\section*{The shortest constant-adiabaticity coupler}

\textbf{Student:} A polymer guide runs above a silicon inverse taper, and the light has to leave the polymer and enter the silicon. You claim that one number fixes both the length of the taper and the light that goes astray. Which number, and why can't I make the taper shorter?

\textbf{Lecturer:} The number is the rotation rate of the supermodes divided by their splitting. Call it $\epsilon$. Hold the coupling $k$ constant and sweep the mismatch from $-\infty$ to $+\infty$ so that $\epsilon$ keeps one value. Then
\begin{equation}
L=\frac{1}{2\epsilon k},\qquad P\le\frac{4\epsilon^2}{1+4\epsilon^2},
\label{result}
\end{equation}
where $P$ is the fraction of the power in the unwanted supermode. No sweep at this $k$ whose ratio stays at or below $\epsilon$ is shorter.

\textbf{Student:} Factors of two hide in words like ``rotation rate'' and ``splitting''. Pin them down first.

\subsection*{Conventions}

\textbf{Lecturer:} Let $a$ be the amplitude in the silicon and $b$ the amplitude in the polymer, scaled so that $|a|^2$ and $|b|^2$ are power fractions. Time enters as $e^{i\omega t}$, and the mean propagation factor $e^{-i\bar\beta z}$ is taken out. With $\delta=(\beta_a-\beta_b)/2$ and real $k>0$,
\begin{equation}
a'=-i(\delta a+kb),\qquad b'=-i(ka-\delta b).
\label{cmt}
\end{equation}
A prime means $d/dz$. The taper enters the model through $\delta(z)$.

\textbf{Student:} So your mismatch is half the difference of the propagation constants.

\textbf{Lecturer:} Yes. Now set
\begin{equation}
\Omega=\sqrt{\delta^2+k^2},\quad \cos\theta=\delta/\Omega,\quad \sin\theta=k/\Omega .
\label{angle}
\end{equation}
The matrix in \eqref{cmt} becomes
\begin{equation}
H=\Omega\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.
\end{equation}
Its eigenvectors, the local supermodes, are
\begin{equation}
v_+=\begin{pmatrix}\cos\frac{\theta}{2}\\ \sin\frac{\theta}{2}\end{pmatrix},\qquad
v_-=\begin{pmatrix}-\sin\frac{\theta}{2}\\ \cos\frac{\theta}{2}\end{pmatrix},
\label{modes}
\end{equation}
with eigenvalues $+\Omega$ and $-\Omega$. The splitting of the propagation constants is therefore $2\Omega$.

\textbf{Student:} And the vectors turn through $\theta/2$, not $\theta$.

\textbf{Lecturer:} So the rotation rate is $|\theta'|/2$, and
\begin{equation}
\epsilon=\frac{|\theta'|/2}{2\Omega}=\frac{|\theta'|}{4\Omega}.
\label{ratio}
\end{equation}
At $\delta=-\infty$ we have $\theta=\pi$, and $v_+$ is the polymer guide alone. At $\delta=+\infty$ we have $\theta=0$, and $v_+$ is the silicon guide alone. Light launched in the polymer starts in $v_+$, and if it stays there it ends in the silicon. The unwanted supermode is $v_-$. Since $\theta$ falls along the taper, constant ratio means
\begin{equation}
\theta'=-4\epsilon\Omega .
\label{law}
\end{equation}

\subsection*{First derivation: solve for the supermode amplitudes}

\textbf{Student:} Start with the length. I want an integral over the mismatch, since that is what I design.

\textbf{Lecturer:} At constant $k$, differentiate $\cot\theta=\delta/k$. This gives $-\theta'/\sin^2\theta=\delta'/k$, and with $\sin^2\theta=k^2/\Omega^2$,
\begin{equation}
-\theta'=\frac{k\,\delta'}{\Omega^2}.
\end{equation}
Insert this in \eqref{law}. The sweep must obey $\delta'=4\epsilon\Omega^3/k$, so
\begin{equation}
L=\int_{-\infty}^{\infty}\frac{k\,d\delta}{4\epsilon(\delta^2+k^2)^{3/2}}
=\frac{1}{4\epsilon k}\left[\frac{\delta}{\sqrt{\delta^2+k^2}}\right]_{-\infty}^{\infty}
=\frac{1}{2\epsilon k}.
\label{length}
\end{equation}

\textbf{Student:} An infinite sweep in a finite length? What does the profile look like?

\textbf{Lecturer:} Put $z=0$ where $\delta=0$ and stop the same integral at a general $\delta$. Then $z=\delta/(4\epsilon k\Omega)$, or $\delta/\Omega=2z/L$. Solving for $\delta$,
\begin{equation}
\delta(z)=k\,\frac{2z/L}{\sqrt{1-(2z/L)^2}},\qquad -\frac L2<z<\frac L2 .
\label{profile}
\end{equation}
The sweep is slowest at the centre, where the splitting is smallest, and its slope grows without bound towards the ends.

\textbf{Student:} That is the length of one profile. You said shortest.

\textbf{Lecturer:} Take any smooth sweep between the same limits with $k|\delta'|/(4\Omega^3)\le\epsilon$ everywhere. It may even turn back on itself. Then
\begin{equation}
L=\int dz\ \ge\int\frac{k|\delta'|}{4\epsilon\Omega^3}\,dz\ \ge\int_{-\infty}^{\infty}\frac{k\,d\delta}{4\epsilon\Omega^3}=\frac{1}{2\epsilon k}.
\end{equation}
The first inequality becomes an equality when the ratio equals $\epsilon$ all along. That is our profile.

\textbf{Student:} Fine. Now the power. The supermodes turn, so the light can't follow them perfectly.

\textbf{Lecturer:} Write the field as $c_+v_++c_-v_-$. From \eqref{modes}, $v_+'=(\theta'/2)v_-$ and $v_-'=-(\theta'/2)v_+$. Put this in \eqref{cmt} and collect the two vectors:
\begin{equation}
c_+'=-i\Omega c_++\tfrac{\theta'}{2}c_-,\qquad
c_-'=i\Omega c_--\tfrac{\theta'}{2}c_+ .
\end{equation}
By \eqref{law}, $\theta'/2=-2\epsilon\Omega$. Each coefficient is now a constant times $\Omega$, so measure distance by the phase $s$ with $ds=\Omega\,dz$ and $s=0$ at the entry:
\begin{equation}
\frac{dc_+}{ds}=-ic_+-2\epsilon c_-,\qquad
\frac{dc_-}{ds}=ic_-+2\epsilon c_+ .
\label{constant}
\end{equation}

\textbf{Student:} Constant coefficients. But $\Omega$ diverges at the ends. Is $s$ even finite?

\textbf{Lecturer:} Equation \eqref{law} gives $ds=-d\theta/(4\epsilon)$. As $\theta$ runs from $\pi$ to $0$, the total phase is $\pi/(4\epsilon)$. It is finite, so we may impose $c_+=1$ and $c_-=0$ at $s=0$.

Differentiate the second equation of \eqref{constant} and insert the first:
\begin{equation}
\frac{d^2c_-}{ds^2}=i\frac{dc_-}{ds}-2i\epsilon c_+-4\epsilon^2c_- .
\end{equation}
The second equation also says $2\epsilon c_+=dc_-/ds-ic_-$. The first derivatives cancel, and
\begin{equation}
\frac{d^2c_-}{ds^2}=-q^2c_-,\qquad q=\sqrt{1+4\epsilon^2}.
\end{equation}
The starting slope is $dc_-/ds=2\epsilon$. Hence $c_-=(2\epsilon/q)\sin qs$ and
\begin{equation}
P(s)=|c_-|^2=\frac{4\epsilon^2}{1+4\epsilon^2}\,\sin^2\!\left(s\sqrt{1+4\epsilon^2}\right).
\label{power}
\end{equation}

\textbf{Student:} The bound follows because a squared sine is at most one. Does the light ever get there, or is the bound too generous?

\textbf{Lecturer:} It gets there if $qs$ reaches $\pi/2$ inside the taper. The total of $qs$ is $\pi q/(4\epsilon)$, and $q>2\epsilon$, so the total exceeds $\pi/2$ for every $\epsilon$. The bound is attained and can't be lowered. At the exit,
\begin{equation}
P_{\rm end}=\frac{4\epsilon^2}{1+4\epsilon^2}\,\sin^2\!\left(\frac{\pi\sqrt{1+4\epsilon^2}}{4\epsilon}\right).
\label{exit}
\end{equation}
There $v_-$ is the polymer guide, up to a sign, so $P_{\rm end}$ is the power left behind in the polymer.

\subsection*{Second derivation: a conserved quantity}

\textbf{Student:} I would trust this more if I could get it without solving for the amplitudes. Otherwise one sign slip in \eqref{constant} ruins everything.

\textbf{Lecturer:} Then use real quantities built from the guide amplitudes:
\begin{equation}
X=2\,{\rm Re}(a^*b),\quad Y=2\,{\rm Im}(a^*b),\quad Z=|a|^2-|b|^2 .
\end{equation}
From \eqref{cmt},
\begin{equation}
(a^*b)'=2i\delta\,a^*b-ikZ,\qquad (|a|^2)'=-(|b|^2)'=kY .
\end{equation}
Taking real and imaginary parts,
\begin{equation}
X'=-2\delta Y,\qquad Y'=2\delta X-2kZ,\qquad Z'=2kY .
\label{stokes}
\end{equation}
With unit total power,
\begin{equation}
X^2+Y^2+Z^2=4|a|^2|b|^2+(|a|^2-|b|^2)^2=1 .
\label{sphere}
\end{equation}

\textbf{Student:} Where is the unwanted supermode in that?

\textbf{Lecturer:} In the combination
\begin{equation}
p=X\sin\theta+Z\cos\theta .
\end{equation}
This is the expectation value of $H/\Omega$ in the field $(a,b)$. The supermodes are orthonormal and have eigenvalues $\pm1$ of $H/\Omega$, so $p=(1-P)-P=1-2P$.

Now differentiate. The terms with $X'$ and $Z'$ give $-2\delta Yk/\Omega+2kY\delta/\Omega=0$. What remains is
\begin{equation}
p'=\theta'(X\cos\theta-Z\sin\theta).
\end{equation}
The middle equation of \eqref{stokes} contains the same bracket:
\begin{equation}
Y'=2\Omega(X\cos\theta-Z\sin\theta).
\end{equation}

\textbf{Student:} So $p'$ is $\theta'/(2\Omega)$ times $Y'$. And that factor is constant!

\textbf{Lecturer:} By \eqref{law} it is $-2\epsilon$. Therefore $p+2\epsilon Y$ is conserved. At the entry $a=0$ gives $Y=0$, and the field is $v_+$, which gives $p=1$. All along the taper,
\begin{equation}
p+2\epsilon Y=1,\qquad\text{so}\qquad P=\frac{1-p}{2}=\epsilon Y .
\label{conserved}
\end{equation}

\textbf{Student:} That relates two unknowns. It doesn't bound either.

\textbf{Lecturer:} The sphere does. Since $p^2+(X\cos\theta-Z\sin\theta)^2=X^2+Z^2$, equation \eqref{sphere} implies $p^2+Y^2\le1$. Put in $p=1-2P$ and $Y=P/\epsilon$:
\begin{equation}
(1-2P)^2+\frac{P^2}{\epsilon^2}\le1
\quad\Longrightarrow\quad
P\left[P\left(4+\frac1{\epsilon^2}\right)-4\right]\le0 .
\end{equation}
With $P\ge0$ this gives $P\le4\epsilon^2/(1+4\epsilon^2)$. We have solved no differential equation for the field.

\textbf{Student:} And the length? You can't reuse the integral over $\delta$ if this is meant to be independent.

\textbf{Lecturer:} Follow the unit vector $(\sin\theta,0,\cos\theta)$, onto which $p$ projects $(X,Y,Z)$. Its height is $\cos\theta$, which climbs from $-1$ to $1$. By \eqref{law},
\begin{equation}
(\cos\theta)'=-\theta'\sin\theta=4\epsilon\Omega\,\frac{k}{\Omega}=4\epsilon k .
\label{height}
\end{equation}
The splitting cancels. The height climbs at a constant rate, so $2=4\epsilon kL$, which is the length in \eqref{result}. If the ratio is merely bounded by $\epsilon$, the same line gives $|(\cos\theta)'|\le4\epsilon k$. The climb of 2 then needs at least this length.

\textbf{Student:} Then can I also keep the power bound when the ratio merely stays below $\epsilon$?

\textbf{Lecturer:} Not from this proof. The step from $p'=-2\epsilon Y'$ to a conserved sum needs a constant $\epsilon$. The length bound covers every sweep with a bounded ratio, while the power bound is proved for the sweep with a constant ratio.

\subsection*{What each route assumes}

\textbf{Student:} List the shared premises first.

\textbf{Lecturer:} Both routes take two forward-travelling guide modes that are orthogonal in power. There is no loss, no reflection and no third mode. The coupling is real and positive, the mismatch runs over the whole real line, and the light starts in the polymer.

\textbf{Student:} And where do they differ?

\textbf{Lecturer:} The first route assumes constant $k$ when it turns $\theta'$ into $\delta'$. For the power it needs the constant ratio, the finite total phase and the full solution of \eqref{constant}. In return it gives the power at every point, the exit value, and the proof that the bound is attained.

The second route needs the constant ratio, the starting values of $p$ and $Y$, and the conservation of total power. It yields the bound but not the position of the maximum. Its length argument uses constant $k$ at the very end. If $k$ varies along $z$, equation \eqref{height} still holds point by point, and
\begin{equation}
\int k\,dz=\frac{1}{2\epsilon}
\end{equation}
replaces the length formula. The power bound is unchanged, because \eqref{conserved} follows from \eqref{law} whatever $k(z)$ does.

\subsection*{A model taper}

\textbf{Student:} Give me millimetres.

\textbf{Lecturer:} Take a model coupler with an assumed coupling of 5 mm$^{-1}$ and a chosen ratio $\epsilon$ of 0.06. The length is 1.67 mm. The unwanted fraction peaks at 0.0142, and by \eqref{exit} the fraction left in the polymer at the exit is 0.00476.

\textbf{Student:} I would rather start from the stray power I can accept.

\textbf{Lecturer:} Then eliminate $\epsilon$. If $P_{\max}$ is the bound, $4\epsilon^2=P_{\max}/(1-P_{\max})$ and
\begin{equation}
L=\frac1k\sqrt{\frac{1-P_{\max}}{P_{\max}}} .
\end{equation}
A limit of 0.01 at the same coupling asks for 1.99 mm.

\textbf{Student:} Here is my real objection. Two matched guides with $\delta=0$ swap their power completely after $\pi/(2k)$. That is 0.314 mm, shorter than your ``shortest'' coupler.

\textbf{Lecturer:} It is shorter, and it lies outside the class. Seen as a sweep from $-\infty$ to $+\infty$, it jumps to $\delta=0$ at the entry and away from it at the exit. At a jump $\theta'$ has no finite value, so no $\epsilon$ bounds the ratio. The word ``shortest'' refers to sweeps that respect the bound.

\textbf{Student:} Can your taper also empty the polymer completely?

\textbf{Lecturer:} Yes, when the sine in \eqref{exit} vanishes. Set $\pi q/(4\epsilon)=m\pi$ with $m=1,2,\dots$ and square:
\begin{equation}
\epsilon_m=\frac{1}{2\sqrt{4m^2-1}},\qquad L_m=\frac{\sqrt{4m^2-1}}{k}.
\end{equation}
The shortest of these has $L_1=\sqrt3/k$, still longer than $\pi/(2k)$. For $m=4$ the ratio is 0.0630 and the length is 1.59 mm. That is shorter than the first design, and the model leaves no light in the polymer at the exit.

The plot below shows the largest unwanted fraction along the taper and the fraction left in the polymer at the exit, both against the length of the constant-ratio taper, with the coupling held at 5 mm$^{-1}$. The peak falls steadily as the taper gets longer, while the exit fraction swings between zero and that peak. A slightly longer taper can therefore leave more light behind.

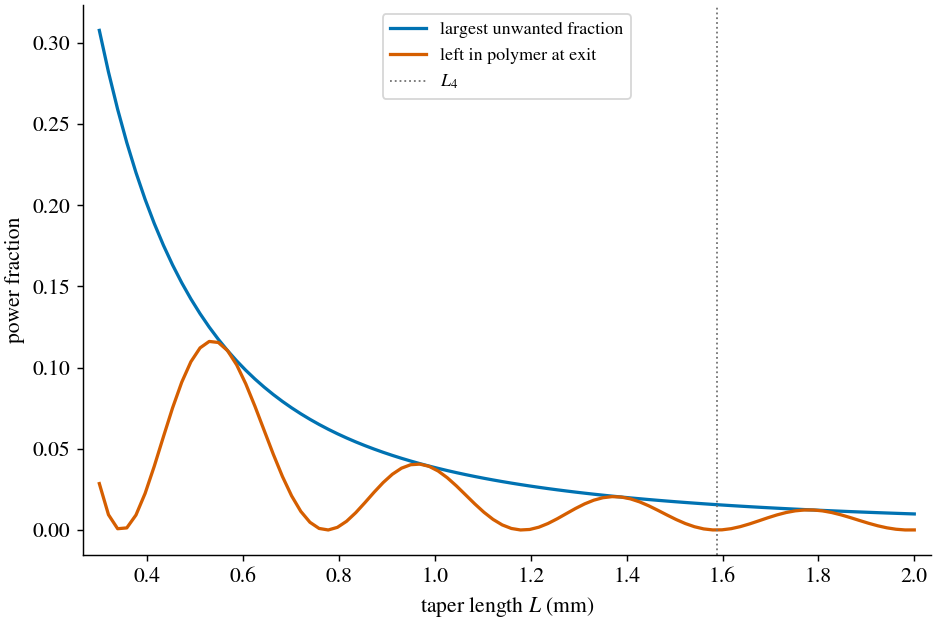

\textbf{Student:} My taper will not reach infinite mismatch. Suppose it stops at $\pm D$.

\textbf{Lecturer:} Put the limits $\pm D$ in \eqref{length}:
\begin{equation}
L_D=\frac{1}{2\epsilon k}\,\frac{D}{\sqrt{D^2+k^2}} .
\end{equation}
For an assumed $D/k$ of 10 and the first ratio, this is 1.66 mm. The power bound survives if the light enters in $v_+$. That supermode has real components, so again $p=1$ and $Y=0$ at the entry.

\textbf{Student:} But my light enters in the polymer guide, which is no longer $v_+$.

\textbf{Lecturer:} Then project it. The polymer guide overlaps $v_-$ with amplitude $\cos(\theta/2)$, and at the entry $\cos\theta=-D/\sqrt{D^2+k^2}$. The unwanted fraction at the start is
\begin{equation}
P_{\rm in}=\cos^2\frac{\theta}{2}=\frac12\left(1-\frac{D}{\sqrt{D^2+k^2}}\right),
\end{equation}
here 0.00248. The bound in \eqref{result} does not include this launch error.

\textbf{Student:} Last try. I draw a straight ramp of $\delta$ between the same end values. How much length do I lose?

\textbf{Lecturer:} On a straight ramp $\delta'=2D/L_{\rm lin}$. The ratio $k\delta'/(4\Omega^3)$ peaks at $\delta=0$, where $\Omega=k$. Setting that peak equal to $\epsilon$ gives
\begin{equation}
L_{\rm lin}=\frac{D}{2\epsilon k^2}=L_D\sqrt{1+\frac{D^2}{k^2}} .
\end{equation}
In the model this is 16.7 mm, longer than the constant-ratio taper by a factor of 10.0. The ramp reaches the allowed ratio at one point, while the profile \eqref{profile} holds it from end to end.